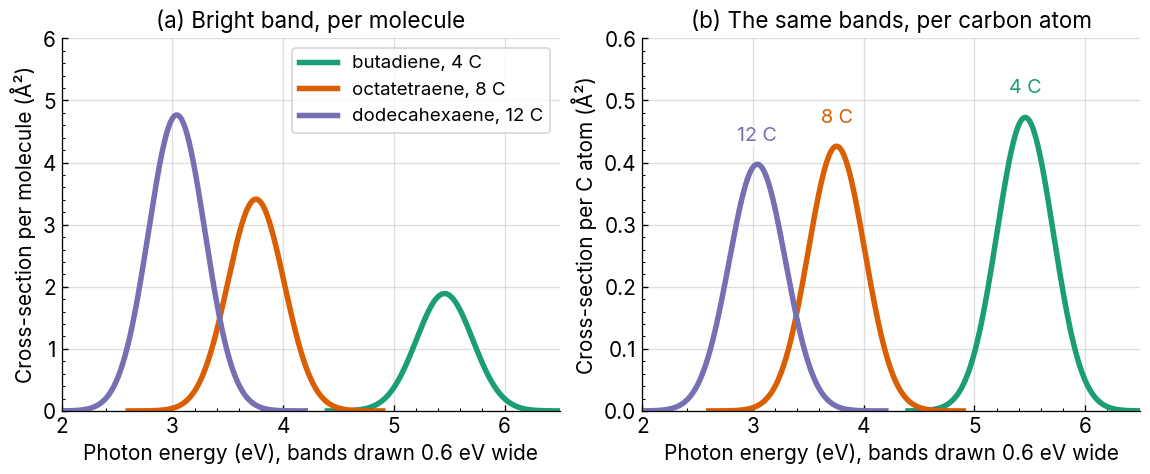

**Exercise**

The curves show the bright singlet band of three polyenes from a π-electron (PPP) calculation with single excitations. All bands were given the same Gaussian width.

You have a fixed number of carbon atoms to spend on one of these polyenes, in a dilute, isotropic, optically thin sample. Counting this band only, which polyene absorbs the most photons per second under each source?

1. A narrow line at 3.5 eV.
2. A photon flux per unit energy that is constant from 2 to 6.5 eV.
3. A photon flux per unit energy proportional to $1/E$ over the same range.

Then use 2 and 3 to determine how the transition dipole strength $|\mu|^2$ per carbon changes from 4 C to 12 C.

**Solution**

A fixed carbon budget calls for panel (b).

**1. Octatetraene.** On the vertical at 3.5 eV, the orange curve stands more than three times as high as the blue-violet one, and the teal one is negligible. Orange beats blue-violet here for any common width: its peak is both nearer and taller.

**2. Butadiene.** A flat source weights each band by its area. With equal widths, areas rank as peak heights, and the teal peak is the tallest.

**3. Dodecahexaene.** The bands are narrow compared with their energies, so the absorbed rate scales as peak height divided by peak energy:

| Polyene | Height / energy (Å² eV⁻¹ per C) |
|---|---|
| 4 C | $0.47/5.45 = 0.086$ |
| 8 C | $0.43/3.75 = 0.115$ |
| 12 C | $0.40/3.05 = 0.131$ |

**Dipole strength.** Band area is proportional to oscillator strength, $f \propto E|\mu|^2$, so the table ranks $|\mu|^2$ per carbon. It rises by $0.131/0.086 \approx 1.5$ from 4 C to 12 C. Over the same step the excitation energy falls by a factor $3.05/5.45 \approx 0.56$, and $1.5 \times 0.56 \approx 0.85$ reproduces the drop in peak height.

Per molecule, then, tripling the carbon count multiplies $|\mu|^2$ by about 4.5 but $f$ by only about 2.5: dipole strength grows faster than chain length, oscillator strength more slowly.

The calculation behind this took 0.12 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
